# Appendix A. Reaction-layer flux of a gas-phase intermediate to the wafer

## A.1 Premises and conventions

A reactive intermediate X is formed in the gas above a wafer, is destroyed in the gas, and is consumed at the wafer surface. The quantity sought is the net number $J$ of molecules of X that the wafer consumes per unit area and time. The number density of X is written $n$, and the derivation rests on six premises.

**P1. Geometry.** The wafer is the plane $z=0$, the gas fills the half-space $z>0$, and no quantity depends on the coordinates parallel to the wafer. The surface is treated as stationary.

**P2. Transport.** The gas is at rest at uniform temperature $T$ and pressure $p$. X is dilute and obeys Fick's law with a constant diffusivity $D>0$, so that its flux density in the direction of increasing $z$ is $j=-D\,\partial n/\partial z$.

**P3. Generation.** X is formed at a rate $G>0$ per unit volume, which is independent of position, of time and of $n$.

**P4. Gas-phase loss.** X is destroyed at a rate $kn$ per unit volume, with a constant $k>0$. If several first-order or pseudo-first-order channels act in parallel, $k$ is the sum of their rate constants.

**P5. Surface loss.** The wafer consumes X at the rate $h\,n(0)$ per unit area, where the surface reaction velocity $h>0$ is a constant. The wafer is not itself a source of X.

**P6. Steady state.** The density is independent of time and remains bounded as $z\to\infty$.

The flux $J$ is counted positive towards the wafer, so that $J=-j(0)$. A prime denotes differentiation with respect to $z$.

## A.2 Balance equation and boundary condition

Consider a slab of gas of unit area between two heights $z_1<z_2$. The number of molecules of X in it changes by diffusion through its two faces, by generation (P3) and by gas-phase loss (P4):

$$
\frac{d}{dt}\int_{z_1}^{z_2} n\,dz=j(z_1)-j(z_2)+\int_{z_1}^{z_2}(G-kn)\,dz .
$$

The difference $j(z_1)-j(z_2)$ is the integral of $-\partial j/\partial z$ over the slab. Since the slab is arbitrary, the integrands on the two sides are equal, and Fick's law (P2) gives

$$
\frac{\partial n}{\partial t}=D\,\frac{\partial^2 n}{\partial z^2}+G-kn . \tag{A1}
$$

In the steady state (P6) this reduces to

$$
D\,n''-k\,n+G=0 . \tag{A2}
$$

At the wafer, the net flux delivered by diffusion is $-j(0)=D\,n'(0)$. It must equal the rate of consumption laid down in P5, so that

$$
J=D\,n'(0)=h\,n(0). \tag{A3}
$$

The second equality in (A3) is one boundary condition for (A2), and boundedness at large $z$ is the other.

## A.3 Density profile

Equation (A2) has the constant particular solution

$$
n_\infty=\frac{G}{k},
$$

at which generation and gas-phase loss balance locally. Substituting $n=n_\infty+\Delta(z)$ removes the source term and leaves $D\Delta''=k\Delta$, or

$$
\Delta''=\frac{\Delta}{L^2},\qquad L=\sqrt{\frac{D}{k}} . \tag{A4}
$$

The length $L$ is called the thickness of the reaction layer. The general solution of (A4) is $\Delta=Ae^{-z/L}+Be^{z/L}$. Boundedness requires $B=0$, and therefore $n(0)=n_\infty+A$ and $n'(0)=-A/L$. The boundary condition (A3) becomes

$$
-\frac{D}{L}\,A=h\,(n_\infty+A),
$$

which is linear in $A$ and has the solution

$$
A=-\,n_\infty\,\frac{h}{h+D/L}.
$$

The ratio $D/L$ is a velocity. It is denoted by $v_L$, and (A4) gives it three equivalent forms. Its comparison with $h$ defines the Damköhler number $\mathrm{Da}$ of the layer and a collection factor $\eta$, which lies between 0 and 1:

$$
v_L=\frac{D}{L}=kL=\sqrt{Dk},\qquad
\mathrm{Da}=\frac{h}{v_L}=\frac{hL}{D},\qquad
\eta=\frac{\mathrm{Da}}{1+\mathrm{Da}} . \tag{A5}
$$

In this notation $A=-\eta\,n_\infty$, and the profile is

$$
n(z)=\frac{G}{k}\left(1-\eta\,e^{-z/L}\right),\qquad
n(0)=\frac{G/k}{1+\mathrm{Da}} . \tag{A6}
$$

Both constants of the general solution have been fixed, so (A6) is the unique solution under P1–P6. The density is positive everywhere and rises monotonically from $n(0)$ towards $n_\infty$. The surface reaction sets the depth of the depletion through $\eta$, whereas its range $L$ is independent of $h$.

## A.4 The flux and its limits

Inserting the surface density from (A6) into $J=h\,n(0)$ gives the result

$$
\boxed{\,J=\frac{h\,(G/k)}{1+hL/D},\qquad L=\sqrt{D/k}\,} \tag{A7}
$$

The diffusive side of (A3) gives $D\,n'(0)=(D/L)(G/k)\,\eta$. With $D/L=kL$ this is a second form of the same flux,

$$
J=\eta\,GL . \tag{A8}
$$

Equation (A8) also expresses the conservation of X in the whole gas. By (A6), the excess of generation over gas-phase loss at height $z$ is $G-kn=G\eta\,e^{-z/L}$, and its integral is

$$
\int_0^\infty (G-kn)\,dz=\eta\,GL=J .
$$

The wafer thus takes up the amount by which the gas-phase loss in the depleted layer falls short of the generation.

Dividing the numerator and denominator of (A7) by $h$ yields a third form,

$$
J=\frac{n_\infty}{1/h+1/v_L},\qquad\text{or}\qquad
\frac1J=\frac{1}{hG/k}+\frac{1}{GL} . \tag{A9}
$$

The surface resistance $1/h$ and the gas-side resistance $1/v_L$ add in series, and $\eta$ is the share of the gas side in their sum. It follows from (A9) that $J$ is less than the smaller of the two fluxes $hG/k$ and $GL$, and is at least half of it.

**Slow surface reaction.** For $\mathrm{Da}\to0$ the profile (A6) becomes flat, and

$$
J\simeq \frac{hG}{k} . \tag{A10}
$$

This limit does not contain $D$. At finite $\mathrm{Da}$ the flux (A7) lies below it by the fraction $\eta$.

**Perfect sink.** For $h\to\infty$ at fixed $G$, $k$ and $D$, the factor $\eta$ tends to 1. The surface density tends to zero, the product $h\,n(0)$ stays finite, and

$$
J\to GL=G\sqrt{\frac{D}{k}} . \tag{A11}
$$

A perfect sink therefore collects a flux equal to the entire production of a gas layer of thickness $L$. At finite $\mathrm{Da}$ the flux lies below this limit by the fraction $1-\eta=1/(1+\mathrm{Da})$.

**Sensitivities.** The logarithm of (A9) is $\ln J=\ln G-\ln k-\ln\left[h^{-1}+(Dk)^{-1/2}\right]$. Differentiating with respect to each parameter, with the other three held fixed, gives

$$
\frac{\partial\ln J}{\partial\ln G}=1,\qquad
\frac{\partial\ln J}{\partial\ln h}=1-\eta,\qquad
\frac{\partial\ln J}{\partial\ln D}=\frac{\eta}{2},\qquad
\frac{\partial\ln J}{\partial\ln k}=-1+\frac{\eta}{2} . \tag{A12}
$$

The order of the flux in the gas-phase loss constant changes from $-1$ for a slow surface to $-1/2$ for a perfect sink. Over the same range its order in $h$ falls from 1 to 0.

## A.5 Height of origin of the deposited molecules

To find where the collected molecules are formed, replace P3 in this section by an arbitrary bounded, non-negative source $G(z)$ and keep the other premises. Introduce the auxiliary function

$$
w(z)=\eta\,e^{-z/L}.
$$

By (A4) it satisfies $Dw''=kw$. At the wafer, $Dw'(0)=-\eta v_L=-h/(1+\mathrm{Da})$, which can be written as $Dw'(0)=h\,[w(0)-1]$.

Multiply (A2) by $w$, replace $kw$ by $Dw''$, and integrate over the gas:

$$
\int_0^\infty wG\,dz=D\int_0^\infty\left(n\,w''-w\,n''\right)dz
=D\Big[n\,w'-w\,n'\Big]_0^\infty .
$$

Since $n$ and $G$ are bounded, (A2) shows that $n''$ is bounded, and a bounded function with a bounded second derivative has a bounded first derivative. The terms at infinity therefore vanish with $w$ and $w'$. The boundary conditions on $n$ and $w$ turn the terms at the wafer into

$$
w(0)\,h\,n(0)-n(0)\,h\,[w(0)-1]=h\,n(0)=J .
$$

Hence

$$
J=\int_0^\infty G(z)\,\eta\,e^{-z/L}\,dz . \tag{A13}
$$

Because (A13) holds for a source confined to any thin sheet, $w(z)$ is the probability that a molecule formed at height $z$ is consumed by the wafer before it is destroyed in the gas. For uniform $G$, (A13) returns (A8). The heights of origin of the deposited molecules then have the normalised distribution $e^{-z/L}/L$, whose mean is $L$. The fraction formed below $3L$ is $1-e^{-3}$, or 95.0 %.

For a source that decays away from the wafer as $G(z)=G_0\,e^{-z/\ell}$, with $k$ and $D$ still uniform, the integral gives

$$
J=\eta\,G_0\int_0^\infty e^{-z(1/L+1/\ell)}\,dz=\frac{\eta\,G_0L}{1+L/\ell} . \tag{A14}
$$

The uniform-source result, evaluated with the generation rate at the wafer, is thus multiplied by $1/(1+L/\ell)$ and is recovered for $\ell\gg L$.

## A.6 Finite gas height and approach to the steady state

**Finite height.** Replace the half-space of P1 by a gap $0<z<H$ whose upper boundary neither consumes nor transmits X, so that $n'(H)=0$. The solution of (A2) that meets this condition is

$$
n=n_\infty+C\cosh\frac{H-z}{L} .
$$

The condition (A3) reads $-v_LC\sinh(H/L)=h\,[n_\infty+C\cosh(H/L)]$, and so

$$
C=-\frac{h\,n_\infty}{h\cosh(H/L)+v_L\sinh(H/L)} .
$$

The flux $J_H=-v_LC\sinh(H/L)$ is then

$$
J_H=\frac{h\,(G/k)}{1+\mathrm{Da}\,\coth(H/L)} . \tag{A15}
$$

For a perfect sink this becomes $GL\tanh(H/L)$, which tends to the whole production $GH$ of the gap when $H\ll L$. For any $h$, the relative difference from the half-space flux (A7) obeys

$$
1-\frac{J_H}{J}=\frac{\mathrm{Da}\,[\coth(H/L)-1]}{1+\mathrm{Da}\,\coth(H/L)}
<1-\tanh\frac HL<2\,e^{-2H/L} . \tag{A16}
$$

The first inequality follows on dropping the 1 in the denominator, and the second from $1-\tanh y=2/(e^{2y}+1)$.

**Start-up.** Return to the half-space, drop the time independence in P6, and let the generation begin at $t=0$ in a gas free of X. Write the difference between the time-dependent density and the steady profile (A6) as $e^{-kt}\psi(z,t)$. Substitution into (A1) and (A3) gives

$$
\frac{\partial\psi}{\partial t}=D\,\frac{\partial^2\psi}{\partial z^2},\qquad
D\,\psi'(0,t)=h\,\psi(0,t).
$$

Initially $\psi$ is the negative of the steady profile, so that $|\psi|\le n_\infty$. By the maximum principle for bounded solutions of the diffusion equation with an absorbing boundary condition of this form ($h>0$), the bound persists at later times. Multiplying the density difference at the wafer by $h$, and using $h\,n_\infty=(1+\mathrm{Da})J$, gives

$$
\frac{|J(t)-J|}{J}\le(1+\mathrm{Da})\,e^{-kt} . \tag{A17}
$$

The flux is therefore within a fraction $\varepsilon$ of its steady value at all times later than $t_\varepsilon=k^{-1}\ln[(1+\mathrm{Da})/\varepsilon]$.

## A.7 Surface reaction velocity from a reaction probability

Two further premises connect $h$ to the outcome of a single collision with the wafer.

**P7. Reaction probability.** A fraction $s$ of the molecules of X that strike the wafer reacts, with $0<s\le1$, and the rest return to the gas.

**P8. Velocity distribution.** At the wafer, the distribution of the normal velocity $v_z$ of X is taken to be a Maxwellian expanded to first order in a drift velocity $u$. With $m$ the molecular mass and $k_B$ the Boltzmann constant,

$$
f(v_z)=n(0)\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_z^2/2k_BT}\left(1+\frac{m\,u\,v_z}{k_BT}\right).
$$

The integral of $f$ over all $v_z$ is $n(0)$. Its first moment is $n(0)\,u$, which must equal $-J$ by the sign convention of Section A.1. The incident flux $\Gamma$ is carried by the molecules with $v_z<0$, and the two Gaussian integrals over this half-range give

$$
\Gamma=\int_{-\infty}^0(-v_z)\,f\,dv_z=\frac{n(0)\,\bar v}{4}+\frac J2,\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m}} .
$$

By P7, $J=s\Gamma$, so that $J\,(1-s/2)=s\,n(0)\,\bar v/4$. Comparison with P5 identifies

$$
h=\frac{s\,\bar v}{2\,(2-s)} . \tag{A18}
$$

This velocity increases with $s$ and reaches $\bar v/2$ at $s=1$. Under P7 and P8 the Damköhler number therefore cannot exceed $\bar v/(2v_L)$, and a surface with unit reaction probability approaches the perfect sink to the extent that $\bar v\gg 2v_L$. Setting $h=v_L$ in (A18) gives the reaction probability at which the flux is half of $GL$:

$$
s_{1/2}=\frac{4v_L}{\bar v+2v_L} . \tag{A19}
$$

This value lies in the allowed range of $s$ when $2v_L\le\bar v$. The flux formula (A7) holds under P1–P6 for any positive $h$, while (A18) and (A19) require P7 and P8 in addition.

## A.8 Numerical illustration: GeH₂ above a SiGe film

Let X be GeH₂, of mass 74.65 amu, above a growing SiGe film. The gas is hydrogen at 20 Torr and 900 K and contains GeH₄ at a mole fraction $x$ of 0.001. The model chemistry is assumed to consist of one generation step and one loss step,

$$
\mathrm{GeH_4}\xrightarrow{\;k_1\;}\mathrm{GeH_2}+\mathrm{H_2},\qquad
\mathrm{GeH_2}+\mathrm{H_2}\xrightarrow{\;k_2\;}\mathrm{GeH_4}.
$$

The effective rate coefficients at this pressure and temperature are assumed to be 2 s⁻¹ for $k_1$ and 2 × 10⁻¹⁴ cm³ s⁻¹ for $k_2$. The diffusivity of GeH₂ is assumed to be 150 cm² s⁻¹, and its reaction probability on the film is assumed to be 0.5. All the results below belong to the model defined by these assumed parameters.

**Gas side.** The ideal-gas law gives a total density $n_{\rm tot}=p/k_BT$ of 2.15 × 10¹⁷ cm⁻³, and the precursor density $n_p=x\,n_{\rm tot}$ is 2.15 × 10¹⁴ cm⁻³. The generation rate $G=k_1n_p$ is 4.29 × 10¹⁴ cm⁻³ s⁻¹, and the loss constant $k=k_2(1-x)\,n_{\rm tot}$ is 4290 s⁻¹. Far from the film the GeH₂ density $G/k$ is 1.00 × 10¹¹ cm⁻³. By (A4) and (A5), the reaction layer is 1.87 mm thick and $v_L$ is 8.02 m s⁻¹. The perfect-sink flux $GL$ is 8.03 × 10¹³ cm⁻² s⁻¹.

**Surface side.** The mean speed $\bar v$ is 505 m s⁻¹, and (A18) gives a surface reaction velocity of 84.2 m s⁻¹. The Damköhler number is 10.5, so the gas side presents the larger resistance. The density at the film is lowered to 8.70 × 10⁹ cm⁻³.

**Flux.** Equation (A7) gives a GeH₂ flux of 7.33 × 10¹³ cm⁻² s⁻¹, which is 91.3 % of the perfect-sink value. If each consumed molecule adds one Ge atom to a film with an assumed atomic density $N_s$ of 5 × 10²² cm⁻³, this channel contributes a growth rate $J/N_s$ of 0.0147 nm s⁻¹.

The table repeats the calculation for other assumed reaction probabilities, with the gas-phase parameters unchanged.

| $s$ | $h$ (m s⁻¹) | $\mathrm{Da}$ | $\eta=J/GL$ | $J$ (cm⁻² s⁻¹) |
|---|---|---|---|---|
| 0.001 | 0.126 | 0.0158 | 0.0155 | 1.25 × 10¹² |
| 0.01 | 1.27 | 0.158 | 0.137 | 1.10 × 10¹³ |
| 0.1 | 13.3 | 1.66 | 0.624 | 5.01 × 10¹³ |
| 0.5 | 84.2 | 10.5 | 0.913 | 7.33 × 10¹³ |
| 1 | 253 | 31.5 | 0.969 | 7.78 × 10¹³ |

By (A19), the flux reaches half of $GL$ at a reaction probability of 0.0615. Below this value, raising $s$ from 0.001 to 0.01 multiplies the flux by 8.8. Above it, raising $s$ from 0.1 to 1 multiplies the flux by the smaller factor 1.6.

The flux $J$ from (A7) and (A18) is plotted against the reaction probability $s$, with $G$, $k$ and $D$ held at the values above. It follows the slow-surface limit $hG/k$ at small $s$ and levels off below the perfect-sink value $GL$ of 8.03 × 10¹³ cm⁻² s⁻¹ as $s$ approaches 1. The two limits cross at the reaction probability $s_{1/2}$ of 0.0615, where $\mathrm{Da}=1$ and the flux is half of either.

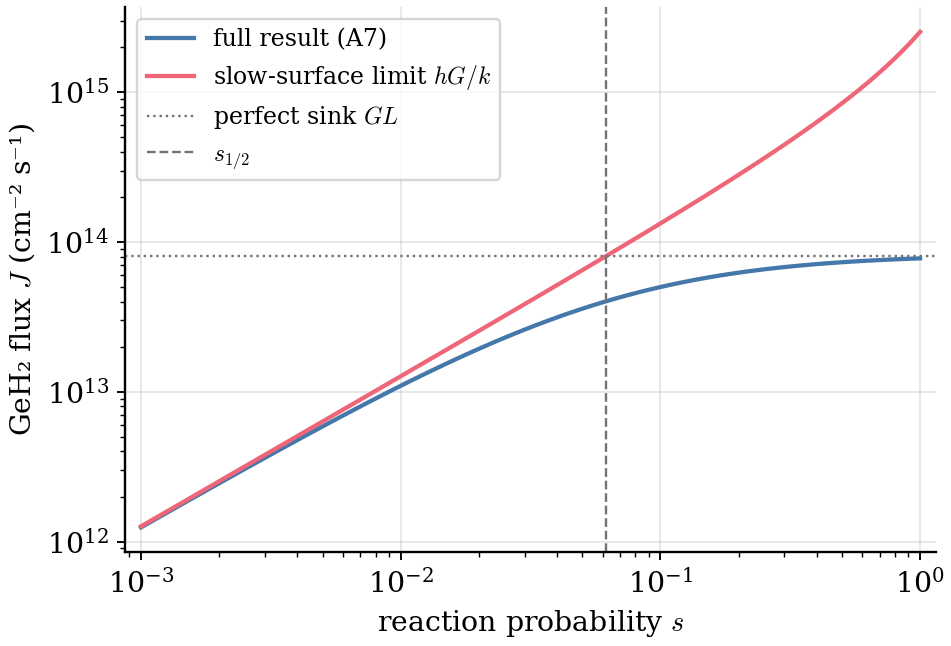

**Consistency with the premises.** The following figures refer to the reaction probability 0.5. Assume that GeH₄ has the same diffusivity as GeH₂ and does not react at the film. Its steady balance is then $D\,n_p''=G-kn$ with $n_p'(0)=0$. Evaluating the right-hand side with (A6) and integrating once gives $D\,n_p'=J\,(1-e^{-z/L})$, which is less than $J$. Across the height $3L$, the precursor density implied by the solution therefore varies by less than $3JL/D$. This is 0.13 % of $n_p$, and the same bound applies to the relative variation of $G=k_1n_p$, which P3 sets to zero.

If the generation instead decayed with an assumed length $\ell$ of 5 mm, (A14) would multiply the flux by 0.73. For uniform generation in a gap of assumed height 10 mm, (A16) bounds the relative change of the flux by 4.5 × 10⁻⁵, and the film collects the fraction $J_H/GH$, equal to 17 %, of the GeH₂ formed in the gap. In the half-space, (A17) places the flux within a fraction 0.01 of its steady value of 7.33 × 10¹³ cm⁻² s⁻¹ at all times later than 1.6 ms after the generation begins.